Precursor bands of a fluctuating charge-density wave: coupling and correlation length from hot-spot spectra

1. The model and the data

Consider a model metallic monolayer with charge-density-wave fluctuations but no long-range order. The fluctuations act on the electrons as a real Gaussian random potential φ of zero mean. We take φ to be static, so that the electrons exchange no energy with it, and classical, so that its modes obey equipartition. The second premise defines the renormalised classical regime, in which the characteristic energy of the fluctuations is small compared with k_BT. At wave vector Q + q, near the ordering vector Q, the potential has the Ornstein–Zernike spectrum

S(q) = g k_BT/(q² + ξ⁻²).   (1)

A cell d²q contributes S(q) d²q/(2π)² to the variance of φ, so the coupling g is an energy. The length ξ is the correlation length.

Energies E and band energies ε are measured from the Fermi level. A hot spot is a wave vector k with ε(k) = ε(k + Q) = 0. We keep the scattering from k to the neighbourhood of k + Q and linearise the band there: ε(k + Q + q) = ħv q∥. Here v is the bare Fermi speed at k + Q, and q∥ is the component of q along that velocity. The self-energy is taken to second order in φ, with the bare propagator, and q runs over the whole plane. All results below rest on these premises.

The photoemission intensity at the hot spot is taken proportional to f(E)A(E), where f is the Fermi function and A the spectral function, without background or instrumental broadening. Section 3 shows that A is even. Since f(E) + f(−E) = 1, adding the intensities at E and −E then gives A(E) up to a constant factor.

The following data were made for this exercise and describe no real compound. At each of three temperatures the symmetrised spectrum has two maxima, the precursor bands, at ±E_p. The depth of the pseudogap between them is measured by the ratio R = A(0)/A(E_p).

T (K) | E_p (meV) | R
100 | 31 | 0.82
80 | 37 | 0.55
60 | 39 | 0.23

The standard errors are σ_E = 1 meV for each E_p and σ_R = 0.02 for each R. A band calculation, likewise made up, supplies ħv = 100 meV nm with a standard error of 5 meV nm. All these errors are independent, and the temperatures are taken as free of error.

The problem is to find ξ and g at each temperature, with their errors, and to test whether one value of g accounts for all three spectra. We also ask how the splitting is related to the Vilk–Tremblay criterion,

ξ > ξ_th,  with the thermal length ξ_th = ħv/(πk_BT).   (2)

2. The self-energy at a hot spot

The retarded self-energy is

Σ(E) = ∫ d²q/(2π)² S(q)/(E − ħv q∥ + i0).

The integral across the velocity is ∫ dq⊥/(2π) (q⊥² + q∥² + ξ⁻²)⁻¹ = 1/[2√(q∥² + ξ⁻²)]. With ε = ħv q∥ and the energy w = ħv/ξ, this leaves

Σ(E) = (g k_BT/4π) ∫ dε/[√(ε² + w²) (E − ε + i0)].

Substitute ε = w sinh θ and E = w sinh u. The integral becomes (1/w) ∫ dθ/(sinh u − sinh θ + i0). The delta-function part of the θ integral is −iπ/cosh u. The principal part has the antiderivative

(1/cosh u) ln |cosh[(u + θ)/2]/sinh[(u − θ)/2]|,

which tends to ±u/cosh u as θ → ±∞, and so contributes 2u/cosh u. Therefore

Σ = λw (u − iπ/2)/cosh u,  λ = g k_BT/(2πw²) = g k_BT ξ²/[2π(ħv)²].   (3)

At the Fermi level, Eq. (3) gives

Γ ≡ −Im Σ(0) = πλw/2 = g k_BT ξ/(4ħv),  d(Re Σ)/dE = λ.   (4)

At fixed temperature the damping Γ grows as ξ, while the slope of Re Σ is positive and grows as ξ².

3. The condition for splitting

Define

D(u) = (sinh u cosh u)/λ − u.

Then E − Σ = (λw/cosh u)(D + iπ/2), and the spectral function A = −(1/π) Im (E − Σ)⁻¹ is

A = cosh u/[2λw (D² + π²/4)].

Because D is odd in u, A is even in E. Its shape,

F(u) = A(E)/A(0) = cosh u/(1 + 4D²/π²),   (5)

depends on the single parameter λ, while w sets the energy scale. For small u,

F = 1 + [1/2 − (4/π²)(1/λ − 1)²] u² + O(u⁴).

The centre is a local minimum when |1/λ − 1| < π/(2√2). Since π/(2√2) exceeds 1, this inequality holds for every λ above

λ_c = 1/[1 + π/(2√2)] = 0.474.   (6)

For λ ≤ λ_c the highest point of the spectrum is at E = 0. To see this, put s = sinh u cosh u, which exceeds u for u > 0. Then D > (1/λ − 1)s ≥ πs/(2√2), and hence

4D²/π² > s²/2 > (cosh²u − 1)/2 > cosh u − 1,

which gives F < 1. The central peak thus gives way to two precursor bands when λ passes λ_c, that is, when

ξ > ξ_c = ħv √[2πλ_c/(g k_BT)].   (7)

The thermal length enters through ξ/ξ_th = πk_BT/w. Criterion (2) says that the energy scale w of the self-energy lies below the first fermionic Matsubara energy πk_BT. In terms of this ratio, Eqs. (3) and (4) read

Γ = (g/4π)(ξ/ξ_th),  λ/λ_c = (T*/T)(ξ/ξ_th)²,  k_BT* = g/(2π³λ_c).   (8)

For T < T* the Vilk–Tremblay criterion is therefore sufficient for splitting, but not necessary. For T > T* it is necessary, but not sufficient.

Classical statistics alone does not imply splitting, since the model is classical at every ξ and its spectrum peaks at the Fermi level for ξ ≤ ξ_c. If we add the premises that g is constant and that ξ = ξ₀ exp(T₀/T) with positive constants ξ₀ and T₀, then both Tξ and Tξ² diverge as T → 0. In that case conditions (2) and (7) are both met at sufficiently low temperature.

4. Inverting the spectrum

Let λ > λ_c and u > 0, write t = tanh u, and denote derivatives with respect to u by primes. A stationary point of F obeys

t (D² + π²/4) = 2DD′.   (9)

The highest maximum lies where D > 0. For λ ≤ 1, D is positive at every u > 0. For λ > 1, the convex function D has one positive zero u₀. Now F ≤ cosh u, with equality at u₀, and F is still rising there, so the highest maximum lies beyond u₀.

At a stationary point with D > 0, Eq. (9) makes D′ positive and gives

(ln F)″ = 1 − tD′/D − tD″/D′.

This is negative, because D″ > 0 and tD′ − D = (t sinh²u)/λ + u − t > 0. Every stationary point in the interval where D > 0 is thus a maximum, so there is just one. From here on u denotes its position.

Eliminating λ through 1/λ = (D + u)/(sinh u cosh u) gives D′ = (t + 1/t)(D + u) − 1. Equation (9) becomes a quadratic in D,

(2 + t²)D² + 2hD − π²t²/4 = 0,  h = (1 + t²)u − t.

Its positive root expresses the peak condition in terms of u:

D = {√[h² + π²t²(2 + t²)/4] − h}/(2 + t²),
λ = sinh u cosh u/(D + u),
R = (1 + 4D²/π²)/cosh u.   (10)

To show that R determines λ, note that ln R = −ln F at the maximum. The shift of the maximum with λ does not contribute to the first derivative, because F is stationary there. At fixed u we have ∂D/∂ln λ = −(D + u), so

d ln R/d ln λ = −2D(D + u)/(D² + π²/4) < 0.   (11)

The ratio R starts from 1 at λ_c. It tends to zero as λ → ∞, because R < 1/cosh u₀ and u₀ grows without bound. Each R between 0 and 1 therefore belongs to one λ and one u.

The inversion consists in solving the last of Eqs. (10) for u, evaluating λ, and forming

w = E_p/sinh u,  ξ = ħv/w,  g = 2πλw²/(k_BT),  ξ/ξ_th = πk_BT/w.   (12)

The speed v is needed for ξ itself, but it drops out of g and of the Vilk–Tremblay ratio ξ/ξ_th.

5. How the errors carry through

We work to first order in the errors. Define two sensitivities along the curve (10):

a = d ln λ/d ln R = −(D² + π²/4)/[2D(D + u)],
b = d ln(sinh u)/d ln R = coth u/(d ln R/du).

The expression for a is the reciprocal of Eq. (11). In b the derivative is taken of the last of Eqs. (10), with D given by the first. Logarithmic differentiation of Eqs. (12) and (4) yields

δ ln λ = a δ ln R,
δ ln(ξ/ξ_th) = −δ ln E_p + b δ ln R,
δ ln ξ = δ ln v − δ ln E_p + b δ ln R,
δ ln g = 2 δ ln E_p + (a − 2b) δ ln R,
δ ln Γ = δ ln E_p + (a − b) δ ln R.   (13)

Let e_E = σ_E/E_p, e_R = σ_R/R and e_v be the relative errors of the data. Independent contributions add in quadrature, so the relative errors of ξ and g, and their covariance, are

e_ξ² = e_v² + e_E² + b²e_R²,
e_g² = 4e_E² + (a − 2b)²e_R²,
cov(ln ξ, ln g) = −2e_E² + b(a − 2b)e_R².   (14)

The errors of λ, ξ/ξ_th and Γ follow from Eq. (13) in the same way.

Near the threshold, expansion of Eqs. (10) gives 1 − R ≈ [5/8 + 4√2/(3π)]u⁴, and hence b ≈ −1/[4(1 − R)]. The inversion becomes ill-conditioned as the dip closes: at fixed σ_R, the error that R passes to ln ξ grows as 1/(1 − R).

6. Results

Solving Eq. (10) for the three values of R gives the peak positions, energy scales and sensitivities.

T (K) | u | w (meV) | a | b | a − 2b
100 | 0.805 | 34.7 | -2.10 | -2.31 | 2.53
80 | 1.299 | 21.8 | -1.68 | -1.27 | 0.85
60 | 2.189 | 8.8 | -1.64 | -1.02 | 0.40

Equations (12) to (14) then give the model's parameters with their standard errors.

T (K) | λ | ξ (nm) | g (eV) | ξ/ξ_th
100 | 0.92 ± 0.05 | 2.89 ± 0.24 | 0.81 ± 0.07 | 0.78 ± 0.05
80 | 1.91 ± 0.12 | 4.58 ± 0.34 | 0.83 ± 0.05 | 0.99 ± 0.05
60 | 8.0 ± 1.1 | 11.3 ± 1.2 | 0.76 ± 0.05 | 1.84 ± 0.17

The error of v is common to the three values of ξ and cancels in their ratios. At 100 K the errors of ξ and g are anticorrelated, with a correlation coefficient of -0.76. At 60 K the largest contribution to the error of ξ comes from R. The largest contribution to the error of g there comes from E_p, because the changes of λ and w² with R partly cancel.

The plot below shows the spectral function A(E) at the hot spot, calculated with the inferred λ and w at each temperature, together with the flat-topped spectrum that the same g as at 100 K would give at that temperature if ξ were reduced to ξ_c. As ξ grows from 2.89 nm at 100 K to 11.3 nm at 60 K, the precursor bands sharpen and the pseudogap deepens, since A(0) = 1/(πΓ). The maxima meanwhile move outward only from ±31 meV to ±39 meV.

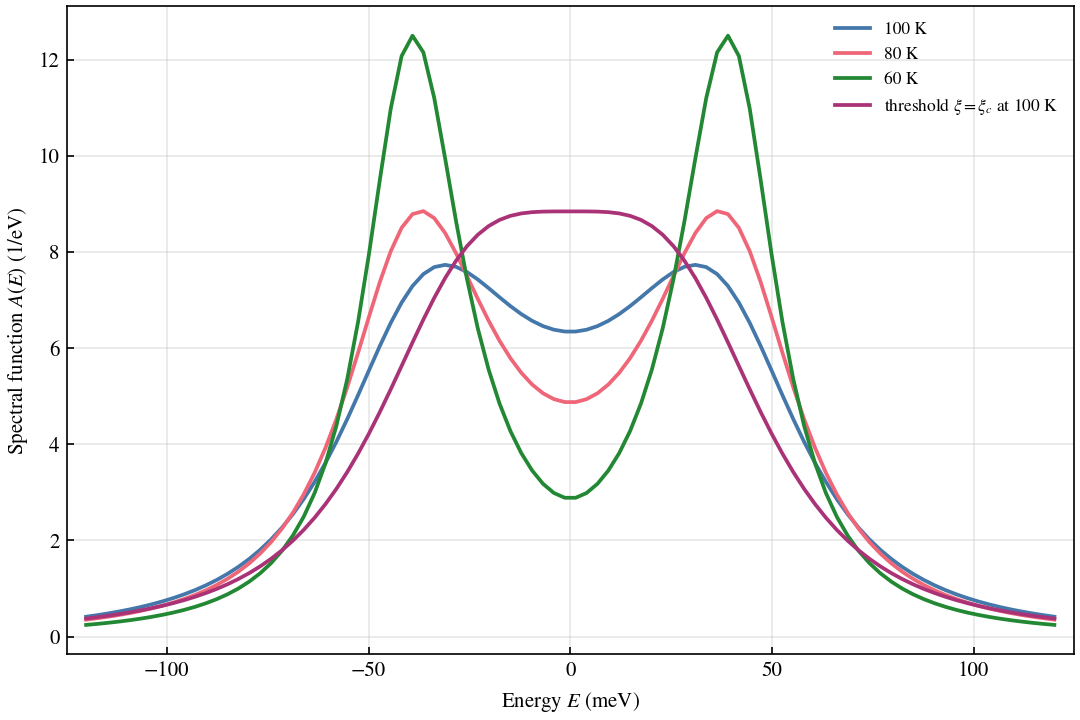

The three values of g are statistically independent, since v does not enter them. Averaging ln g with weights 1/e_g² gives

g = 0.79 ± 0.03 eV.

The weighted sum of squared residuals is χ² = 1.0 for two degrees of freedom. The data are thus consistent with a coupling that does not depend on temperature.

Equation (13) also carries systematic errors. Suppose the symmetrised spectrum contains an unnoticed constant background, a fraction β of the true peak height. It leaves E_p unchanged and replaces R by (R + β)/(1 + β), so that δ ln R = β(1 − R)/R to first order. For an assumed β = 0.03, the inferred ξ is too small by 1.5% at 100 K and by 10% at 60 K. The inferred g at 60 K is too large by 4.0%. Of the three spectra, the one with the deepest pseudogap gives the ξ most sensitive to background.

With the mean coupling, Eq. (8) gives T* = 314 ± 12 K. All three temperatures lie below T*, where the Vilk–Tremblay criterion is sufficient but not necessary. At 100 K the threshold is ξ_c/ξ_th = √(T/T*) = 0.56, and the spectrum is split although ξ lies more than three standard errors below ξ_th. At 80 K the two lengths ξ and ξ_th agree within the error, and at 60 K the criterion is met by more than three standard errors. Over the same interval the damping at the Fermi level rises on cooling, from Γ = 50 ± 2 meV to 111 ± 7 meV, as Eq. (8) requires when ξ grows faster than the thermal length at constant g.